# Suppressed middle charge state of a negative-U centre

## Problem

A centre in a semiconductor holds zero, one or two electrons in addition to a fixed core. Its single-electron levels are $E_1$ for the first electron and $E_2=E_1-|U|$ for the second, with $|U|>0$. The degeneracies of the three charge states are 1, 2 and 1.

1. Show that the two-electron transition lies at $(E_1+E_2)/2$.
2. Show that the middle charge state has the fraction $1/[1+\exp(|U|/(2kT))]$ there.
3. Show that no other position of the Fermi level gives a larger fraction at the same temperature.
4. Find how the mean electron number passes through the transition, and the thermal activation of the middle state.
5. Evaluate the fraction for a model of interstitial boron in silicon.

## Premises and conventions

**Charge states.** The index $n=0,1,2$ counts the electrons. In the boron model these states are $\mathrm{B_i^+}$, $\mathrm{B_i^0}$ and $\mathrm{B_i^-}$, so the charge is $(1-n)e$, with $e$ the elementary charge.

**Energies.** $W_n$ is the total energy of the centre with $n$ electrons, after the surrounding lattice has relaxed for that charge state. The single-electron levels are differences of these energies:

$$E_1=W_1-W_0,\qquad E_2=W_2-W_1 .$$

They are measured from the same zero as the Fermi level $\mu$. Degeneracy factors are kept outside $E_1$ and $E_2$.

**Degeneracies.** One orbital without orbital degeneracy is empty, singly occupied or doubly occupied. The single electron has two spin directions, and the other two occupations have one spin state each. Hence $g_0=1$, $g_1=2$, $g_2=1$. Excited electronic states are left out. Vibrational factors and the number of equivalent orientations are taken as equal in the three charge states, so they cancel from the fractions.

**Equilibrium.** The number of centres is fixed, and the centres are independent of each other. Each exchanges electrons with the host, which acts as a reservoir with temperature $T$ and Fermi level $\mu$. The symbol $k$ is the Boltzmann constant.

## Solution

### Step 1. Statistical weights

The grand canonical distribution gives a charge state the weight $g_n\exp[-(W_n-n\mu)/kT]$. A factor common to all three weights cancels from the fractions, so each weight is divided by $\exp(-W_0/kT)$. With $W_1-W_0=E_1$ and $W_2-W_0=E_1+E_2$, the weights become

$$z_0=1,\qquad z_1=2\,e^{(\mu-E_1)/kT},\qquad z_2=e^{(2\mu-E_1-E_2)/kT}.$$

The fraction of centres in state $n$ is

$$f_n=\frac{z_n}{z_0+z_1+z_2}.$$

### Step 2. Position of the two-electron transition

Define $\Omega_n=W_n-n\mu$, the energy of the centre after the electrons it holds have been taken from the reservoir. The two-electron transition level $\bar E$ is the Fermi level at which $\Omega_0=\Omega_2$. This condition reads

$$W_0=W_2-2\bar E .$$

Since $W_2-W_0=E_1+E_2$, it follows that

$$\boxed{\bar E=\frac{E_1+E_2}{2}=E_1-\frac{|U|}{2}}$$

Because $g_0=g_2$, the weights $z_0$ and $z_2$ are also equal at this Fermi level. The energetic crossing and the point of equal populations therefore coincide.

The middle state must now be compared with the other two. From the definitions,

$$\Omega_1-\Omega_0=E_1-\mu,\qquad \Omega_1-\Omega_2=\mu-E_2 .$$

The sum of these two differences is $E_1-E_2=|U|$, which is positive. At least one difference is then positive for every $\mu$, so the middle state is never the state of lowest $\Omega_n$. As $\mu$ rises, the lowest state changes directly from $n=0$ to $n=2$ at $\bar E$. At that point both differences equal $|U|/2$. This is the energy by which the middle state lies above the two degenerate outer states.

### Step 3. Middle fraction at any Fermi level

Introduce two dimensionless variables,

$$x=\frac{|U|}{2kT},\qquad y=\frac{\mu-\bar E}{kT}.$$

The levels are $E_1=\bar E+|U|/2$ and $E_2=\bar E-|U|/2$. Therefore

$$\frac{\mu-E_1}{kT}=y-x,\qquad \frac{2\mu-E_1-E_2}{kT}=2y,$$

and the weights are

$$z_0=1,\qquad z_1=2e^{y-x},\qquad z_2=e^{2y}.$$

Dividing the numerator and denominator of $f_1$ by $z_1$ gives

$$f_1=\frac{1}{1+\dfrac{z_0+z_2}{z_1}} .$$

The ratio in the denominator is

$$\frac{z_0+z_2}{z_1}=\frac{1+e^{2y}}{2e^{y-x}}
=e^x\,\frac{e^{-y}+e^{y}}{2}=e^x\cosh y .$$

Hence

$$f_1(\mu,T)=\frac{1}{1+e^{x}\cosh y}.$$

### Step 4. Fraction at the transition

At $\mu=\bar E$, $y=0$ and $\cosh y=1$. The result is

$$\boxed{f_1(\bar E)=\frac{1}{1+\exp\!\left(\dfrac{|U|}{2kT}\right)}}$$

The absence of a numerical prefactor before the exponential follows from the degeneracies. The two outer states contribute $1+1=2$ to the sum of weights, while the middle state contributes $2e^{-x}$. The two factors of 2 cancel:

$$f_1(\bar E)=\frac{2e^{-x}}{2+2e^{-x}}=\frac{1}{1+e^x}.$$

The outer states share the remainder equally:

$$f_0(\bar E)=f_2(\bar E)=\frac{1-f_1(\bar E)}{2}
=\frac{1}{2(1+e^{-x})}.$$

For the charge assignment of the boron model, the mean charge at $\bar E$ is $e(f_0-f_2)=0$. The centres are thus neutral on average, although the fraction of individually neutral centres is $f_1(\bar E)$. Since $x>0$, this fraction is below one half.

### Step 5. The transition gives the largest middle fraction

For real $y$,

$$\cosh y-1=2\sinh^2(y/2)\ge 0,$$

with equality at $y=0$. The denominator of $f_1$ therefore has its minimum at $y=0$, and

$$f_1(\mu,T)\le\frac{1}{1+e^{|U|/(2kT)}}$$

for every Fermi level. Equality holds at $\mu=\bar E$. Moving the Fermi level to a single-electron level does not raise the middle population. At $\mu=E_1$, for example, $y=x$, and

$$f_1(E_1)=\frac{1}{1+e^x\cosh x}
=\frac{2}{3+e^{2x}} .$$

The same value holds at $\mu=E_2$, where $y=-x$, because $\cosh y$ is even.

### Step 6. Check by disproportionation

Two centres in the middle state can exchange one electron:

$$2\,(n=1)\longrightarrow (n=0)+(n=2).$$

The energy change is

$$W_0+W_2-2W_1=E_2-E_1=-|U|.$$

The number of electrons is conserved, so the Fermi level cancels from the corresponding ratio of fractions:

$$\frac{f_0f_2}{f_1^2}=\frac{z_0z_2}{z_1^2}
=\frac{1}{4}\,e^{|U|/kT}.$$

At the transition, $f_0=f_2=(1-f_1)/2$. Substitution gives

$$\frac{(1-f_1)^2}{4f_1^2}=\frac{1}{4}e^{|U|/kT}.$$

Both $1-f_1$ and $f_1$ are positive, so the positive square root is taken:

$$\frac{1-f_1}{f_1}=e^{|U|/(2kT)}.$$

Solving for $f_1$ reproduces the boxed fraction. The square root also shows the origin of the factor $1/2$ in the exponent: the energy $|U|$ belongs to a pair of middle-state centres, while $f_1$ counts single centres.

### Step 7. Mean electron number

The mean electron number is $\bar n=f_1+2f_2$. Because $f_0+f_1+f_2=1$,

$$\bar n-1=f_2-f_0 .$$

Division of the weights by $z_1$ gives

$$\bar n-1=\frac{e^x\sinh y}{1+e^x\cosh y}
=\frac{\sinh y}{e^{-x}+\cosh y}.$$

At the transition $\bar n=1$. Differentiation with respect to $y$ at $y=0$ gives the slope

$$\left.\frac{\partial\bar n}{\partial y}\right|_{y=0}
=\frac{1}{1+e^{-x}}=1-f_1(\bar E).$$

For $x\to\infty$ at fixed $y$, the term $e^{-x}$ vanishes, and

$$\bar n\to 1+\tanh y=\frac{2}{1+e^{-2(\mu-\bar E)/kT}} .$$

In this limit the electron number changes from 0 to 2 in one step centred at $\bar E$. The factor 2 in the exponent expresses the joint transfer of two electrons.

### Step 8. Thermal activation

Let $\beta=1/(kT)$. Take $|U|$ as independent of temperature, and keep $\mu$ at $\bar E$ as the temperature changes. Then

$$\ln f_1=-\ln\!\left(1+e^{\beta|U|/2}\right),$$

and differentiation yields

$$\frac{d\ln f_1}{d\beta}
=-\frac{|U|}{2}\,\frac{e^{\beta|U|/2}}{1+e^{\beta|U|/2}}
=-\frac{|U|}{2}\,(1-f_1).$$

For $|U|/(2kT)\to\infty$, $f_1\to0$, and the activation energy of the middle population tends to $|U|/2$. This equals the energy separation found at the crossing in Step 2.

## Numerical illustration: a model of interstitial boron in silicon

The temperature is 300 K. The charge states and degeneracies are those of the premises, taken here as assumptions of the model. The first-electron level is assumed to lie 0.15 eV below the conduction-band edge $E_C$, and the assumed magnitude of the negative correlation energy is $|U|=$ 0.25 eV. The assumed density of centres is 10¹⁴ cm⁻³. The band gap of silicon is $E_g=$ 1.12 eV, a compiled value for 300 K (Wing, 2021).

The second-electron level lies at

$$E_C-E_2=(E_C-E_1)+|U|,$$

which is 0.400 eV. Both levels are therefore inside the gap. The two-electron transition lies at

$$E_C-\bar E=(E_C-E_1)+\frac{|U|}{2},$$

which is 0.275 eV below the conduction-band edge, or 0.845 eV above the valence-band edge.

The thermal energy is $kT=$ 25.9 meV, so $x=|U|/(2kT)=$ 4.84. Insertion into the boxed formula gives

$f_1(\bar E)=$ **0.00788**.

The density of neutral centres is 7.88 × 10¹¹ cm⁻³. The positive and negative states each have the fraction 0.496.

The formula of Step 3 gives the neutral population at two other Fermi levels as well:

| Fermi level | $E_C-\mu$ (eV) | Neutral fraction $f_1$ | Neutral density (cm⁻³) |
|---|---:|---:|---:|
| First-electron level, $\mu=E_1$ | 0.15 | 1.26 × 10⁻⁴ | 1.26 × 10¹⁰ |
| Two-electron transition, $\mu=\bar E$ | 0.275 | 0.00788 | 7.88 × 10¹¹ |
| Middle of the gap, $\mu=E_C-E_g/2$ | 0.560 | 2.59 × 10⁻⁷ | 2.59 × 10⁷ |

The neutral fraction is largest at the two-electron transition, as Step 5 requires. Even there, fewer than one centre in a hundred is neutral in this model. These populations follow from the assumed levels and correlation energy, and they are results for the model centre.

The Fermi level, given as its depth $E_C-\mu$ below the conduction-band edge, is varied in the plot of the three charge-state fractions, with $T=$ 300 K, $E_C-E_1=$ 0.15 eV and $|U|=$ 0.25 eV held fixed. The neutral fraction peaks at $\bar E$, where the positive and negative fractions cross. Even at this peak it lies well below both of them, so the majority state changes directly from positive to negative as the Fermi level rises.

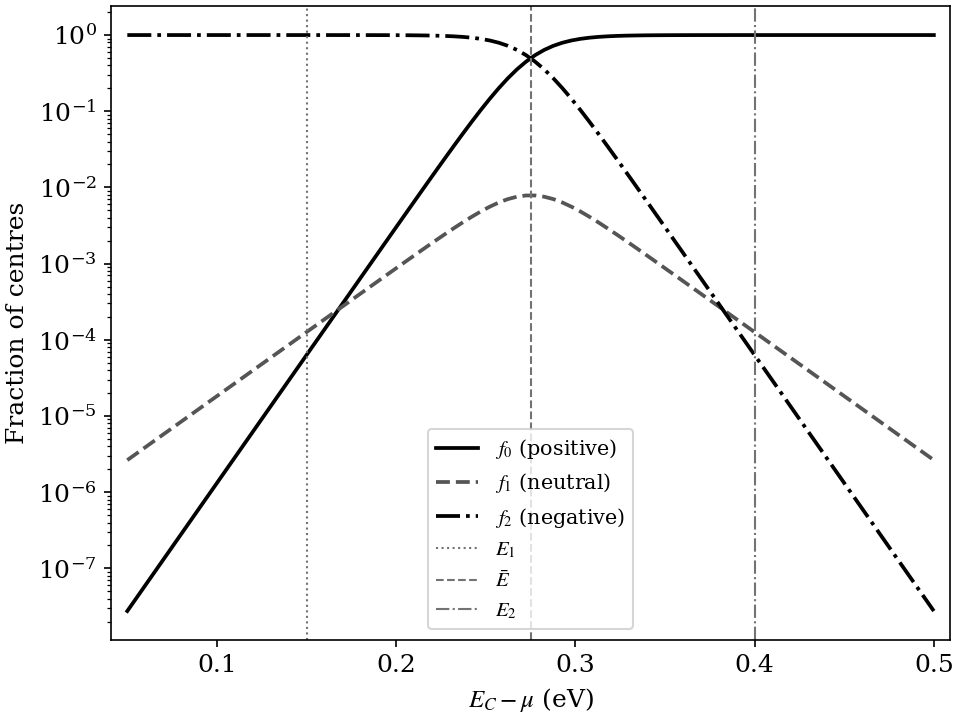

